\section{Evaporation and pumping as resistances in series}

A layer of solid HfCl$_4$ leaves a wafer in two steps. Molecules evaporate from the surface into the chamber, and the pump then carries them out. Molecules that have not yet been pumped can return to the surface and condense. The net removal flux therefore depends on both steps, and the derivation below shows that their effects add as two resistances in series.

\subsection{Premises and conventions}

The flux $J$ is the net number of molecules leaving the surface per unit area and time, counted positive from the solid to the gas. The symbol $n$ denotes the number density of HfCl$_4$ in the chamber, $p$ its pressure, $m$ its molecular mass and $k$ the Boltzmann constant. The model uses the following premises.

\begin{enumerate}
\item Wafer, gas and walls share one temperature $T$. The vapour is an ideal gas, so $p=nkT$.
\item HfCl$_4$ is the only gas. The chamber is well mixed, so one density $n$ describes its whole volume $V$.
\item The molecules striking the wafer have the Maxwell velocity distribution of a gas at rest.
\item The product layer covers a flat area $A$ throughout the removal. Its equilibrium vapour pressure $p_{\mathrm{eq}}$ does not depend on how much of the layer is left.
\item An incident molecule condenses with probability $\alpha$, where $0<\alpha\le 1$, and otherwise returns to the gas. The value of $\alpha$ does not depend on $n$.
\item The rate at which the solid emits molecules depends on the solid and on $T$, but not on $n$.
\item The pump removes gas at a constant volumetric speed $S$, measured at the chamber temperature and pressure. No HfCl$_4$ flows in from elsewhere, and the walls neither take up nor release it.
\end{enumerate}

For pure solid HfCl$_4$ at unit activity, thermodynamics fixes the equilibrium pressure through the standard Gibbs energy of sublimation $\Delta G^\circ$ per mole:
\begin{equation}
p_{\mathrm{eq}}=p^\circ\exp\!\left(-\frac{\Delta G^\circ}{RT}\right),
\qquad
n_{\mathrm{eq}}=\frac{p_{\mathrm{eq}}}{kT}.
\end{equation}
Here $p^\circ$ is the standard pressure and $R$ the gas constant. The density $n_{\mathrm{eq}}$ is that of the saturated vapour.

\subsection{Step 1: the flux striking the surface}

Let $u$ be the velocity component towards the wafer. Its Maxwell distribution is
\begin{equation}
f(u)=\sqrt{\frac{m}{2\pi kT}}\;\exp\!\left(-\frac{mu^2}{2kT}\right).
\end{equation}
Molecules with $u>0$ reach the surface, each velocity class contributing $n\,u\,f(u)\,du$ to the flux. Since
\begin{equation}
\int_0^\infty u\,\exp\!\left(-\frac{mu^2}{2kT}\right)du=\frac{kT}{m},
\end{equation}
the incident flux is
\begin{equation}
J_{\mathrm{in}}=n\sqrt{\frac{m}{2\pi kT}}\,\frac{kT}{m}
=n\sqrt{\frac{kT}{2\pi m}}.
\end{equation}

The mean molecular speed $v$ follows from the distribution of the speed $w$ in three dimensions:
\begin{equation}
v=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}
\int_0^\infty w^3\exp\!\left(-\frac{mw^2}{2kT}\right)dw .
\end{equation}
The integral equals $2(kT/m)^2$, which gives
\begin{equation}
v=\sqrt{\frac{8kT}{\pi m}},
\qquad
\frac{v}{4}=\sqrt{\frac{8kT}{16\pi m}}=\sqrt{\frac{kT}{2\pi m}} .
\end{equation}
Comparison with the incident flux yields
\begin{equation}
J_{\mathrm{in}}=\frac{nv}{4}.
\end{equation}

\subsection{Step 2: the net evaporation flux}

A fraction $\alpha$ of the incident molecules condenses, so the condensation flux is $\alpha nv/4$. The emission flux follows from equilibrium. When $n=n_{\mathrm{eq}}$, the net flux is zero and emission balances condensation:
\begin{equation}
J_{\mathrm{emit}}=\frac{\alpha v}{4}\,n_{\mathrm{eq}} .
\end{equation}
By premise 6, this emission flux keeps its value when the chamber density differs from $n_{\mathrm{eq}}$. The same coefficient $\alpha$ therefore governs evaporation and condensation. Their difference is the Hertz--Knudsen relation
\begin{equation}
J=\frac{\alpha v}{4}\,(n_{\mathrm{eq}}-n).
\end{equation}

\subsection{Step 3: the chamber balance}

The wafer supplies $AJ$ molecules per unit time. The pump removes a gas volume $S$ per unit time, containing $Sn$ molecules. Conservation of molecules gives
\begin{equation}
V\frac{dn}{dt}=AJ-Sn .
\end{equation}
In the steady state the left side vanishes, so
\begin{equation}
n=\frac{A}{S}\,J .
\end{equation}
The chamber density is thus proportional to the removal flux. This density reduces the net evaporation by returning molecules to the layer.

\subsection{Step 4: elimination of the chamber density}

Solving the Hertz--Knudsen relation for the density difference between surface and chamber gives
\begin{equation}
n_{\mathrm{eq}}-n=\frac{4}{\alpha v}\,J .
\end{equation}
Adding the steady chamber balance $n=(A/S)J$ eliminates $n$:
\begin{equation}
n_{\mathrm{eq}}=\left(\frac{4}{\alpha v}+\frac{A}{S}\right)J .
\end{equation}
Division by the bracket and use of $n_{\mathrm{eq}}=p_{\mathrm{eq}}/(kT)$ give the result:
\begin{equation}
\boxed{\,J=\frac{p_{\mathrm{eq}}/(kT)}{\dfrac{4}{\alpha v}+\dfrac{A}{S}}\,}
\end{equation}

The analogy with a circuit is direct. The density $n_{\mathrm{eq}}$ plays the part of the voltage and $J$ that of the current. The two resistances are
\begin{equation}
R_{\mathrm{e}}=\frac{4}{\alpha v},
\qquad
R_{\mathrm{p}}=\frac{A}{S},
\qquad
J=\frac{n_{\mathrm{eq}}}{R_{\mathrm{e}}+R_{\mathrm{p}}} .
\end{equation}
Both have the unit of time per length. The same flux passes through both, and the density drops add: $R_{\mathrm{e}}J$ at the surface and $R_{\mathrm{p}}J$ between the chamber and an ideal vacuum behind the pump.

\subsection{Limits, crossover and loading}

Division by the flux expected from pumping alone gives
\begin{equation}
\frac{J}{S\,n_{\mathrm{eq}}/A}
=\frac{1}{1+R_{\mathrm{e}}/R_{\mathrm{p}}} .
\end{equation}
When $R_{\mathrm{e}}/R_{\mathrm{p}}\to 0$, this ratio tends to one. The pumping limit is therefore
\begin{equation}
J\simeq\frac{S\,p_{\mathrm{eq}}}{A\,kT}
\qquad\left(\frac{A}{S}\gg\frac{4}{\alpha v}\right).
\end{equation}
In this limit the chamber density approaches $n_{\mathrm{eq}}$, and $\alpha$ drops out of the flux. In the opposite limit the chamber density is far below $n_{\mathrm{eq}}$, and
\begin{equation}
J\simeq\frac{\alpha v}{4}\,\frac{p_{\mathrm{eq}}}{kT}
\qquad\left(\frac{4}{\alpha v}\gg\frac{A}{S}\right).
\end{equation}

The two resistances are equal at the crossover speed
\begin{equation}
S^{*}=\frac{\alpha vA}{4}.
\end{equation}
At this speed the flux is half of its evaporation limit.

The response to small changes follows from the logarithmic derivatives at fixed $T$, $p_{\mathrm{eq}}$ and $A$:
\begin{equation}
\frac{\partial\ln J}{\partial\ln S}
=\frac{R_{\mathrm{p}}}{R_{\mathrm{e}}+R_{\mathrm{p}}},
\qquad
\frac{\partial\ln J}{\partial\ln\alpha}
=\frac{R_{\mathrm{e}}}{R_{\mathrm{e}}+R_{\mathrm{p}}} .
\end{equation}
Each sensitivity equals the share of its resistance in the total, and the two shares sum to one.

The area enters through $R_{\mathrm{p}}$. A larger product-covered area lowers the flux per unit area, because more molecules share the same pump. The total removal rate is
\begin{equation}
AJ=\frac{n_{\mathrm{eq}}}{\dfrac{4}{\alpha vA}+\dfrac{1}{S}} .
\end{equation}
It rises with $A$ towards the ceiling $S\,n_{\mathrm{eq}}$.

Premise 3 can be checked against the solution. The mean velocity of the vapour away from the wafer is $J/n=S/A$ in the steady state. Treating the incident gas as a gas at rest thus requires $S/A\ll v/4$, or $4S/(Av)\ll 1$. Within this condition, the evaporation limit $\alpha v/4\ll S/A$ requires $\alpha\ll 1$.

\subsection{Approach to the steady state}

The steady result applies after the chamber has filled with vapour. Let $J$ without an argument keep its steady value, and let $J(t)$ and $n(t)$ denote the transient quantities. Inserting the Hertz--Knudsen relation into the chamber balance gives
\begin{equation}
V\frac{dn}{dt}=\frac{\alpha vA}{4}\,n_{\mathrm{eq}}
-\left(\frac{\alpha vA}{4}+S\right)n .
\end{equation}
This is a linear equation whose stationary solution is $n=R_{\mathrm{p}}J$. For a chamber that is empty at $t=0$, its solution is
\begin{equation}
n(t)=R_{\mathrm{p}}J\left(1-e^{-t/\tau}\right),
\qquad
\tau=\frac{V}{S+\alpha vA/4}
=\frac{V}{A}\,\frac{R_{\mathrm{e}}R_{\mathrm{p}}}{R_{\mathrm{e}}+R_{\mathrm{p}}} .
\end{equation}
The transient flux is $J(t)=[n_{\mathrm{eq}}-n(t)]/R_{\mathrm{e}}$. Substituting $n_{\mathrm{eq}}=(R_{\mathrm{e}}+R_{\mathrm{p}})J$ gives
\begin{equation}
J(t)=J\left(1+\frac{R_{\mathrm{p}}}{R_{\mathrm{e}}}\,e^{-t/\tau}\right).
\end{equation}
The flux starts at its evaporation limit, because no vapour returns from an empty chamber, and falls to the steady value.

Integration over time gives the number of molecules lost per unit area:
\begin{equation}
N(t)=J\left[t+\tau\,\frac{R_{\mathrm{p}}}{R_{\mathrm{e}}}
\left(1-e^{-t/\tau}\right)\right].
\end{equation}
A layer with initial inventory $N_0$ per unit area is cleared at the time $t_{\mathrm{c}}$ for which $N(t_{\mathrm{c}})=N_0$. The steady flux describes most of the removal if $N(5\tau)$ is a small part of $N_0$ and the remaining excess flux at $5\tau$ is small.

\subsection{Numerical illustration: HfCl$_4$ on a wafer}

Consider a wafer of diameter 300 mm at 450 K, with one face fully covered by HfCl$_4$. The molecular mass is 320.3 amu. The model takes an assumed equilibrium pressure of 50 Pa, an assumed evaporation coefficient of 0.1 and an assumed pumping speed of 0.1 m$^3$/s. The chamber volume is an assumed 0.005 m$^3$, and the initial inventory is an assumed 5 × 10²¹ molecules per m$^2$. The results below belong to this model.

The covered area is $A=\pi d^2/4$, where $d$ is the wafer diameter. This gives 0.0707 m$^2$. The mean speed is 172 m/s, and the saturated vapour density is 8.05 × 10²¹ m$^{-3}$. The series formula then gives the following values.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Unit \\
\hline
Evaporation resistance $R_{\mathrm{e}}$ & 0.232 & s/m \\
Pumping resistance $R_{\mathrm{p}}$ & 0.707 & s/m \\
Steady flux $J$ & 8.57 × 10²¹ & m$^{-2}$\,s$^{-1}$ \\
Steady chamber pressure $p$ & 37.6 & Pa \\
Crossover speed $S^{*}$ & 0.305 & m$^3$/s \\
Settling time $\tau$ & 12.4 & ms \\
Clearing time $t_{\mathrm{c}}$ & 0.546 & s \\
\hline
\end{tabular}
\end{center}

Pumping is the larger resistance and holds a share of 75.3 percent of the total. Doubling $S$ alone multiplies the steady flux by 1.60, whereas doubling $\alpha$ alone multiplies it by 1.14. The pumping-limit formula would give 1.14 × 10²² m$^{-2}$\,s$^{-1}$, which exceeds the series result by the factor 1.33.

The steady flux follows the pumping limit at low $S$ and bends away from it as $S$ rises, at a lower speed for the smaller evaporation coefficient. The plot shows $J$ against $S$ for $\alpha=$ 0.1 and $\alpha=$ 0.01, with the temperature held at 450 K, the equilibrium pressure at 50 Pa and the wafer diameter at 300 mm. For the smaller coefficient, the two limits cross at $S^{*}$, and the flux approaches its evaporation limit at the right edge.

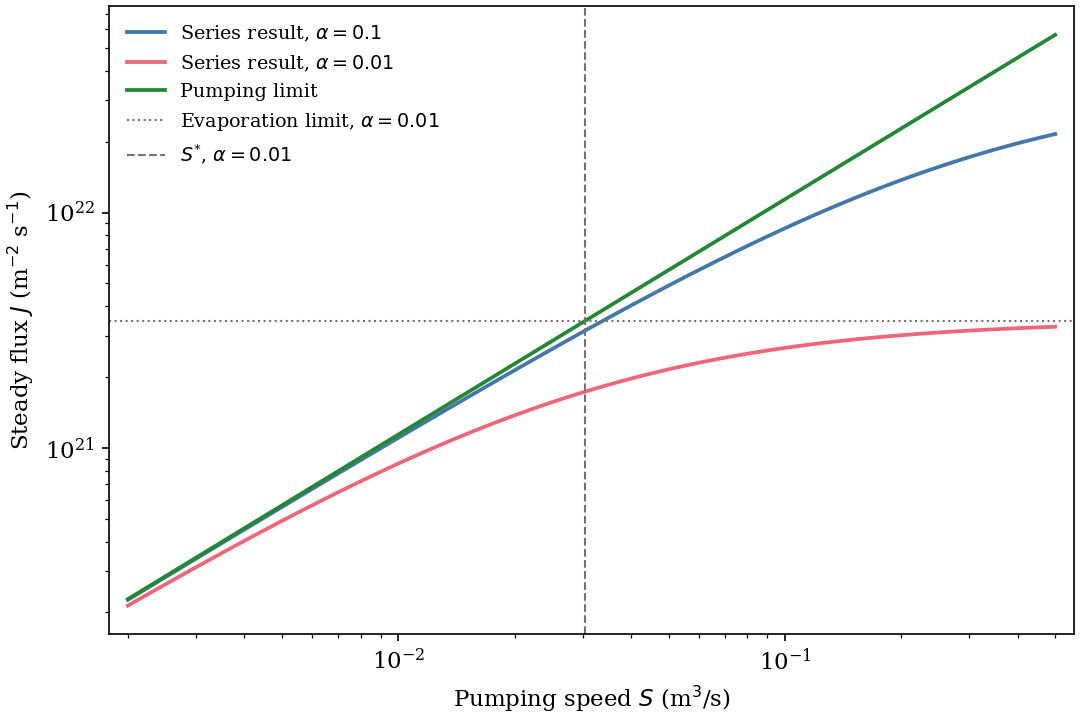

Two checks support the use of the steady flux. The ratio $4S/(Av)$ is 0.0328, so the vapour drifts slowly compared with $v/4$. At $5\tau$ the flux exceeds its steady value by 2.05 percent, and the layer has lost 17.0 percent of its initial inventory. For this layer, a faster pump therefore raises the steady removal flux more than an equal relative increase in the evaporation coefficient.